# Spinor irreps of the cyclic and dihedral double groups

## 1. Premises and conventions

Representations are complex and finite-dimensional; "irrep" means irreducible representation. "Half-integer" means an odd multiple of $1/2$. The order of the principal axis is an integer $n\ge2$, and this axis is $z$.

Rotations are active, and angular momenta are in units of $\hbar$. A rotation by $\theta$ about the unit vector $\mathbf u$ acts on states as $\exp(-i\theta\,\mathbf u\cdot\mathbf J)$. For spin $1/2$, with the Pauli matrices $\boldsymbol\sigma$ and the unit matrix $E$,

$$U(\mathbf u,\theta)=E\cos\frac\theta2-i\,\mathbf u\cdot\boldsymbol\sigma\,\sin\frac\theta2 . \tag{1}$$

These matrices form SU(2). The map from $U$ to the spatial rotation is a two-to-one homomorphism onto SO(3), with kernel $\{E,\bar E\}$, where $\bar E=U(\mathbf u,2\pi)=-E$. The two matrices $\pm U$ that belong to one rotation are its *lifts*.

**Definition.** The double group $G^*$ of a finite rotation group $G$ is the set of all lifts of its elements. Its order is $2|G|$.

$\bar E$ commutes with every element, so by Schur's lemma it is a scalar in any irrep. Since $\bar E^2=E$, the scalar is $+1$ or $-1$.

- For $+1$, both lifts of a rotation have the same matrix, and the irrep is an ordinary irrep of $G$.
- For $-1$, the two lifts have opposite matrices, and the irrep is called a **spinor irrep**.

On a state of $N$ electrons, $\bar E$ gives one factor $-1$ per spin and leaves the spatial coordinates unchanged. States with odd $N$ therefore carry spinor irreps.

The squared dimensions of the irreps of a finite group add up to its order. Subtracting this sum for $G$ from the sum for $G^*$ gives

$$\sum_{\text{spinor}}d^2=2|G|-|G|=|G| . \tag{2}$$

## 2. The cyclic double group

$C_n$ is generated by the rotation through $2\pi/n$ about $z$. Choose the lift

$$a=U(\hat{\mathbf z},2\pi/n)=\begin{pmatrix}e^{-i\pi/n}&0\\0&e^{i\pi/n}\end{pmatrix}. \tag{3}$$

Then $a^n=\bar E$, and the smallest positive power equal to $E$ is $a^{2n}$. The powers $a^k$, $k=0,\dots,2n-1$, are thus $2n$ distinct elements of a group of order $2n$. Hence **$C_n^*$ is cyclic of order $2n$.**

The group is abelian, so its irreps are one-dimensional. Each is fixed by the number $\lambda$ that represents $a$, subject to $\lambda^{2n}=1$. Write the $2n$ roots as

$$\lambda_m=e^{-2\pi i m/n},\qquad 2m\ \text{an integer},$$

where $m$ and $m+n$ give the same root. The element $\bar E$ is represented by $\lambda_m^n=e^{-2\pi i m}=(-1)^{2m}$, which is $-1$ precisely for half-integer $m$. The spinor characters are

$$\boxed{\chi_m(a^k)=e^{-2\pi i mk/n},\qquad m\ \text{half-integer modulo } n.} \tag{4}$$

The interval $-n/2<m\le n/2$ contains $n$ half-integers, one for each irrep, in agreement with (2).

The complex conjugate of $\chi_m$ is $\chi_{-m}$. The two coincide if and only if $2m\equiv0\pmod n$. Since $2m$ is odd, this has no solution for even $n$. For odd $n$ it has the single solution $m=n/2$ in the interval, with $\lambda_{n/2}=-1$.

## 3. The dihedral double group

### Generators and relations

$D_n$ has order $2n$ and is generated by $C_n$ and a twofold rotation $C_2'$ about $y$. Choose the lift

$$b=U(\hat{\mathbf y},\pi)=-i\sigma_y=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$

Its square is $-E$. Conjugation by $b$ interchanges the two entries of a diagonal matrix, and so turns $a$ into its inverse. Therefore

$$a^{2n}=E,\qquad b^2=a^n,\qquad bab^{-1}=a^{-1}. \tag{5}$$

The $2n$ matrices $a^k$ are diagonal. The $2n$ matrices

$$a^kb=\begin{pmatrix}0&-e^{-i\pi k/n}\\e^{i\pi k/n}&0\end{pmatrix}=U(\mathbf u_k,\pi),\qquad \mathbf u_k=\Big(-\sin\frac{\pi k}{n},\ \cos\frac{\pi k}{n},\ 0\Big),$$

are off-diagonal and distinct; the second equality follows from (1). They are the lifts of the $n$ twofold rotations perpendicular to $z$, and each squares to $\bar E$. The two sets together contain all $4n$ elements of $D_n^*$.

The relations (5) bring any product of generators to the form $a^k$ or $a^kb$: the third moves every $b$ to the right, the second removes pairs of $b$, and the first reduces $k$ modulo $2n$. The abstract group defined by (5), the dicyclic group, thus has at most $4n$ elements. It maps onto $D_n^*$, which has $4n$, so the map is an isomorphism. Hence **$D_n^*$ is dicyclic of order $4n$**, and any two invertible matrices that obey (5) define a representation of it.

### Classes

It suffices to conjugate by the generators. The power $a^k$ is unchanged by $a$ and is sent to $a^{-k}$ by $b$. For the other elements, $ba^{-1}=ab$ gives

$$a\,(a^kb)\,a^{-1}=a^{k+2}b,\qquad b\,(a^kb)\,b^{-1}=a^{-k}b .$$

Both operations preserve the parity of $k$, and the first reaches every exponent of that parity. There are $n+3$ classes:

- $\{E\}$ and $\{\bar E\}$;
- the $n-1$ pairs $\{a^k,a^{-k}\}$, $k=1,\dots,n-1$;
- the $n$ elements $a^kb$ with even $k$;
- the $n$ elements $a^kb$ with odd $k$.

The two lifts of a perpendicular twofold rotation are $a^kb$ and $\bar Ea^kb=a^{k+n}b$. For even $n$ they lie in the same class. A spinor character must then take both equal and opposite values on them, so it vanishes there. For odd $n$ they lie in different classes, and this constraint is absent.

## 4. Construction of all spinor irreps of $D_n^*$

Let $V$ carry a spinor irrep, and write $a$, $b$ also for the operators on $V$. The operator $a$ has an eigenvector $v$. Since $a^n=-1$ on $V$, its eigenvalue is $\lambda_m$ for some half-integer $m$. Put $w=bv$, which is nonzero because $b$ is invertible. By (5),

$$aw=ba^{-1}v=\lambda_m^{-1}w,\qquad bw=b^2v=-v . \tag{6}$$

The span of $v$ and $w$ is invariant under both generators. By irreducibility it is all of $V$, so **every spinor irrep has dimension 1 or 2**. Two cases remain.

### Case A: $\lambda_m\ne\lambda_m^{-1}$

The vectors $v$ and $w$ have different eigenvalues and are independent. In the basis $(v,w)$,

$$D_m(a)=\begin{pmatrix}e^{-2\pi i m/n}&0\\0&e^{2\pi i m/n}\end{pmatrix},\qquad D_m(b)=\begin{pmatrix}0&-1\\1&0\end{pmatrix}. \tag{7}$$

*Existence.* For half-integer $m$, both $D_m(a)^n$ and $D_m(b)^2$ equal minus the unit matrix. Conjugation by $D_m(b)$ inverts $D_m(a)$. Thus (5) holds, and (7) is a spinor representation, called $\Gamma_m$.

*Irreducibility.* An invariant line would be an eigenline of $D_m(a)$, hence the line of $v$ or of $w$. But $D_m(b)$ interchanges these lines.

*Equivalence.* In the basis $(w,-v)$ the matrices are those of $\Gamma_{-m}$, so $\Gamma_m\cong\Gamma_{-m}$. Together with periodicity in $m$, this reduces the label to $0<m<n/2$; the end point $n/2$ belongs to case B. On this interval the trace $2\cos(2\pi m/n)$ of $D_m(a)$ decreases strictly, so different labels give inequivalent irreps.

*Characters.* $D_m(a)^k$ is diagonal and $D_m(a)^kD_m(b)$ is off-diagonal. Their traces are

$$\boxed{\chi^{(m)}(a^k)=2\cos\frac{2\pi mk}{n},\qquad \chi^{(m)}(a^kb)=0,\qquad 0<m<\frac n2 .} \tag{8}$$

### Case B: $\lambda_m=\lambda_m^{-1}$

By Section 2, this requires odd $n$ and $\lambda_m=-1$. By (6), $a=-1$ on all of $V$. Any eigenvector of $b$ then spans an invariant line, so $V$ is one-dimensional. From $b^2=-1$ the eigenvalue is $+i$ or $-i$.

Both choices satisfy (5), since $(\pm i)^2=-1=(-1)^n$ and $a=a^{-1}$. They give two inequivalent irreps $\Gamma^+$ and $\Gamma^-$:

$$\boxed{\chi^\pm(a^k)=(-1)^k,\qquad \chi^\pm(a^kb)=\pm i\,(-1)^k,\qquad n\ \text{odd}.} \tag{9}$$

The shorthand $\chi(C_2')=\pm i$ refers to the lifts in the class of $b$. The lifts in the other class have $\mp i$. Choosing $\bar Eb$ as the generator would interchange the names $\Gamma^+$ and $\Gamma^-$.

### The complete list

Cases A and B cover every spinor irrep. Counting the half-integers below $n/2$ gives:

| $n$ | Labels of $\Gamma_m$ | Two-dimensional irreps | One-dimensional irreps |
|---|---|---|---|
| even | $\frac12,\frac32,\dots,\frac{n-1}2$ | $n/2$ | none |
| odd | $\frac12,\frac32,\dots,\frac{n-2}2$ | $(n-1)/2$ | $\Gamma^+$, $\Gamma^-$ |

The squared dimensions add up to $4\cdot n/2=2n$ for even $n$ and to $4\cdot(n-1)/2+2=2n$ for odd $n$, as (2) requires.

## 5. Orthonormality

For integer $p$, the geometric series gives

$$\sum_{k=0}^{2n-1}e^{2\pi i pk/n}=\begin{cases}2n,&p\equiv0\pmod n,\\0,&\text{otherwise.}\end{cases} \tag{10}$$

Define $\langle\chi,\chi'\rangle=\frac1{4n}\sum_g\chi(g)^*\chi'(g)$, summed over $D_n^*$. For two characters (8), the product formula for cosines yields

$$\langle\chi^{(m)},\chi^{(m')}\rangle=\frac1{2n}\sum_{k=0}^{2n-1}\left[\cos\frac{2\pi(m-m')k}{n}+\cos\frac{2\pi(m+m')k}{n}\right]=\delta_{mm'} .$$

Here $m\pm m'$ are integers with $0<m+m'<n$ and $|m-m'|<n$. By (10), the second term sums to zero, and the first sums to $2n\,\delta_{mm'}$.

For odd $n$, the elements $a^k$ and $a^kb$ contribute equally to the norm of $\chi^\pm$ and oppositely to the overlap:

$$\langle\chi^\pm,\chi^\pm\rangle=\frac{2n+2n}{4n}=1,\qquad\langle\chi^+,\chi^-\rangle=\frac{2n-2n}{4n}=0 .$$

Finally, $\langle\chi^\pm,\chi^{(m)}\rangle$ consists of sums (10) with $p=n/2\pm m$. Both values lie strictly between $0$ and $n$, so this overlap vanishes too.

## 6. Consequences

### Angular-momentum states

Take a multiplet $|j,M\rangle$ with half-integer $j$. The generator $a$ multiplies $|j,M\rangle$ by $\lambda_M$. The generator $b$ reverses $J_z$, so it sends $|j,M\rangle$ to $|j,-M\rangle$ up to a phase. Each pair $\pm M$ therefore obeys (6), with $v=|j,M\rangle$ and $w=bv$.

If $M\not\equiv n/2\pmod n$, the pair carries $\Gamma_m$, where $m$ is the distance from $M$ to the nearest multiple of $n$. If $M\equiv n/2\pmod n$, it carries $\Gamma^+\oplus\Gamma^-$, with

$$\psi^\pm=\frac{v\mp iw}{\sqrt2},\qquad b\,\psi^\pm=\frac{w\pm iv}{\sqrt2}=\pm i\,\psi^\pm . \tag{11}$$

### Time reversal

The time-reversal operator $\Theta$ is antiunitary and commutes with rotations. Suppose that the Hamiltonian commutes with $\Theta$ and with $D_n^*$. If an eigenstate $\psi$ carries $\Gamma^+$, then

$$a\,\Theta\psi=-\Theta\psi,\qquad b\,\Theta\psi=\Theta(i\psi)=-i\,\Theta\psi .$$

So $\Theta\psi$ carries $\Gamma^-$ and has the same energy. The two one-dimensional irreps together form one Kramers doublet. A pair $|j,\pm M\rangle$ that carries $\Gamma_m$ is already mapped onto itself by $\Theta$, so time reversal forces no further doubling of $\Gamma_m$.

### Selection rule

Let $a\psi_m=\lambda_m\psi_m$, and let an operator $T_q$ obey $aT_qa^{-1}=\lambda_qT_q$ with integer $q$. Since $a$ is unitary,

$$\langle\psi_{m'}|T_q|\psi_m\rangle=\lambda_{m'}^*\lambda_q\lambda_m\,\langle\psi_{m'}|T_q|\psi_m\rangle .$$

The matrix element vanishes unless

$$m'\equiv m+q\pmod n . \tag{12}$$

Define the $g$ factor of a doublet by its splitting $g\mu_BB$, to first order in a magnetic field $B$, with $\mu_B$ the Bohr magneton. Write $g_\parallel$ for a field along $z$ and $g_\perp$ for a field along $x$.

The transverse components $\mu_x\pm i\mu_y$ of the magnetic moment have $q=\pm1$. In a doublet with labels $m$ and $-m$, $0<m\le n/2$, their diagonal elements vanish by (12). Their off-diagonal elements require $2m\equiv\pm1\pmod n$, that is, $2m=1$ or $2m=n-1$. For odd $n$ the second value is even and is excluded. Hence **for odd $n$, $g_\perp=0$ in the doublet $\Gamma^+\oplus\Gamma^-$ and in every $\Gamma_m$ with $m\ne1/2$.**

### The groups $D_{5d}$ and $D_{5h}$

Take the inversion $P$ to act on positions and to leave spin unchanged. It commutes with all rotations, and $P^2=E$.

Since $D_{5d}=D_5\times\{E,P\}$, its double group is $D_5^*\times\{E,P\}$. Each irrep of $D_5^*$ occurs once with even parity (subscript $g$) and once with odd parity (subscript $u$).

In $D_{5h}$ the horizontal reflection is $P$ times the twofold rotation about $z$. That rotation and $C_5$ together generate $C_{10}$. Dropping the factor $P$ from every improper element is therefore an isomorphism onto $D_{10}$, and likewise $D_{5h}^*\cong D_{10}^*$. By Section 4 with $n=10$, this group has five two-dimensional spinor irreps and none of dimension one.

## 7. Illustration: a model of the ferrocenium cation

### Model

The following are assumed for $\mathrm{Fe(C_5H_5)_2^+}$, and all results below are the model's.

- The symmetry is $D_{5d}$.
- Outside closed shells, three electrons occupy two iron $d$ orbitals with $m_l=\pm2$, proportional to $(x\pm iy)^2$. Other orbitals are left out.
- Each electron has the spin–orbit energy $\zeta\,\mathbf l\cdot\mathbf s$, with an assumed $\zeta$ = 50 meV.
- The Zeeman energy is $\mu_B\mathbf B\cdot(\mathbf L+g_s\mathbf S)$, with an assumed $g_s$ = 2.

For $n=5$, (8) and (9) give the spinor characters on the eight classes of $D_5^*$:

| | $E$ | $\bar E$ | $a^{\pm1}$ | $a^{\pm2}$ | $a^{\pm3}$ | $a^{\pm4}$ | $a^kb$, $k$ even | $a^kb$, $k$ odd |
|---|---|---|---|---|---|---|---|---|
| $\Gamma_{1/2}$ | 2 | −2 | 1.618 | 0.618 | -0.618 | -1.618 | 0 | 0 |
| $\Gamma_{3/2}$ | 2 | −2 | -0.618 | -1.618 | 1.618 | 0.618 | 0 | 0 |
| $\Gamma^+$ | 1 | −1 | −1 | 1 | −1 | 1 | $i$ | $-i$ |
| $\Gamma^-$ | 1 | −1 | −1 | 1 | −1 | 1 | $-i$ | $i$ |

### Symmetry of the states

There are four states $|M_L,M_S\rangle$, all of even parity, with $M_L=\pm2$ and $M_S=\pm1/2$ (written $\uparrow,\downarrow$). In each, the orbital $m_l=M_L$ holds a singlet pair, and the orbital $m_l=-M_L$ holds one electron of spin $M_S$. Let Pauli matrices $\tau$ act on the orbital label and $\sigma$ on the spin, so that $L_z=2\tau_z$ and $\mathbf S=\boldsymbol\sigma/2$.

The generator $a$ multiplies a state by $\lambda_M$, with $M=M_L+M_S$. The generator $b$ sends $x$ to $-x$ and so interchanges the orbitals; it acts as $\tau_x(-i\sigma_y)$. The character of the four states vanishes on every $a^kb$, and

$$\chi(a^k)=4\cos\frac{4\pi k}{5}\cos\frac{\pi k}{5}=2\cos\frac{3\pi k}{5}+2(-1)^k .$$

Comparison with (8) and (9) gives the decomposition $\Gamma_{3/2,g}\oplus\Gamma^+_g\oplus\Gamma^-_g$. The states with $M=\pm3/2$ carry $\Gamma_{3/2,g}$. Those with $M=\pm5/2$ combine as in (11):

$$\psi^\pm=\frac{|2,\uparrow\rangle\mp i\,|{-2},\downarrow\rangle}{\sqrt2}.$$

### Energies

The operators $l_x$ and $l_y$ change $m_l$ by one, so they have no matrix elements between the two orbitals. The spin–orbit energy reduces to $\zeta l_zs_z$. The singlet pair contributes zero, and the unpaired electron contributes $-\zeta M_LM_S$. The doublet $\Gamma^+_g\oplus\Gamma^-_g$ thus lies at $-\zeta$, and $\Gamma_{3/2,g}$ at $+\zeta$.

Now add a spin-independent distortion $\delta\,\tau_x$, with an assumed $\delta$ = 20 meV. It changes $M$ by $\pm4$. By (12) with $q=0$, no operator with fivefold symmetry does so, and the distortion therefore breaks that symmetry. The Hamiltonian is

$$H=-\zeta\,\tau_z\sigma_z+\delta\,\tau_x .$$

Its two terms anticommute, so $H^2=\zeta^2+\delta^2$. Since $H$ is traceless, there are two doublets, at $\pm W$ with $W=\sqrt{\zeta^2+\delta^2}$. Put $\cos2\eta=\zeta/W$ and $\sin2\eta=\delta/W$. Diagonalising the block of each spin direction gives the lower doublet:

$$|{+}\rangle=\cos\eta\,|2,\uparrow\rangle-\sin\eta\,|{-2},\uparrow\rangle,\qquad|{-}\rangle=\cos\eta\,|{-2},\downarrow\rangle-\sin\eta\,|2,\downarrow\rangle .$$

### The $g$ factors

In this doublet $L_z+g_sS_z$ is diagonal, with elements $\pm(2\cos2\eta+g_s/2)$. For a field along $x$, $L_x$ contributes nothing, and $g_sS_x$ has the off-diagonal element $-(g_s/2)\sin2\eta$. The first-order splittings give

$$g_\parallel=g_s+\frac{4\zeta}{W},\qquad g_\perp=\frac{g_s\,\delta}{W}. \tag{13}$$

| Model | $\delta$ (meV) | Doublet separation $2W$ (meV) | $g_\parallel$ | $g_\perp$ |
|---|---|---|---|---|
| $D_{5d}$ | 0 | 100.0 | 6.00 | 0 |
| distorted | 20 | 107.7 | 5.71 | 0.74 |

In the first row, $g_\perp=0$ is the selection rule (12) for the doublet $\Gamma^+_g\oplus\Gamma^-_g$. In the second row, the distortion mixes a weight $\sin^2\eta$ = 0.0358 of the $\Gamma_{3/2,g}$ states into the lower doublet, which raises $g_\perp$ to 0.74.

The first-order splittings (13) show how the selection rule is lifted as the distortion grows; the figure plots both $g$ factors against $\delta$ at fixed $\zeta$ = 50 meV and $g_s$ = 2. Near the fivefold-symmetric limit $\delta=0$, $g_\perp$ rises linearly from zero, while $g_\parallel$ falls from 6.00 only quadratically. For $\delta\gg\zeta$ the distortion quenches the orbital moment, and both factors approach the spin value $g_s$.

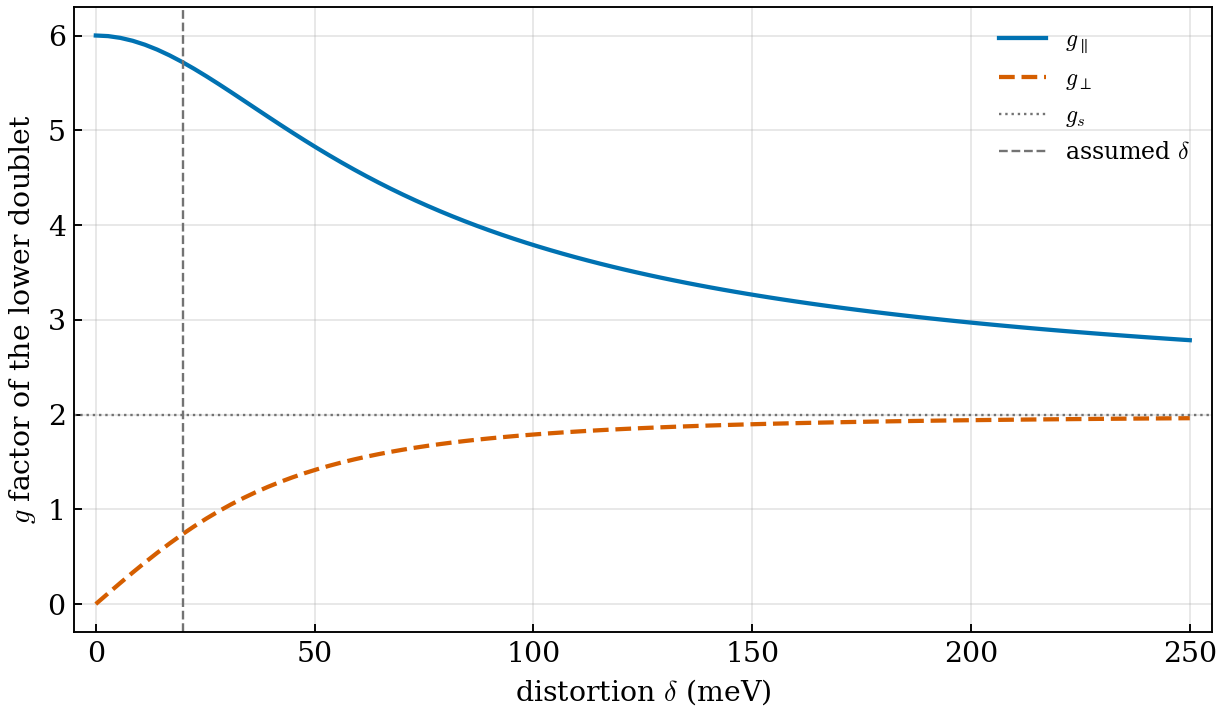

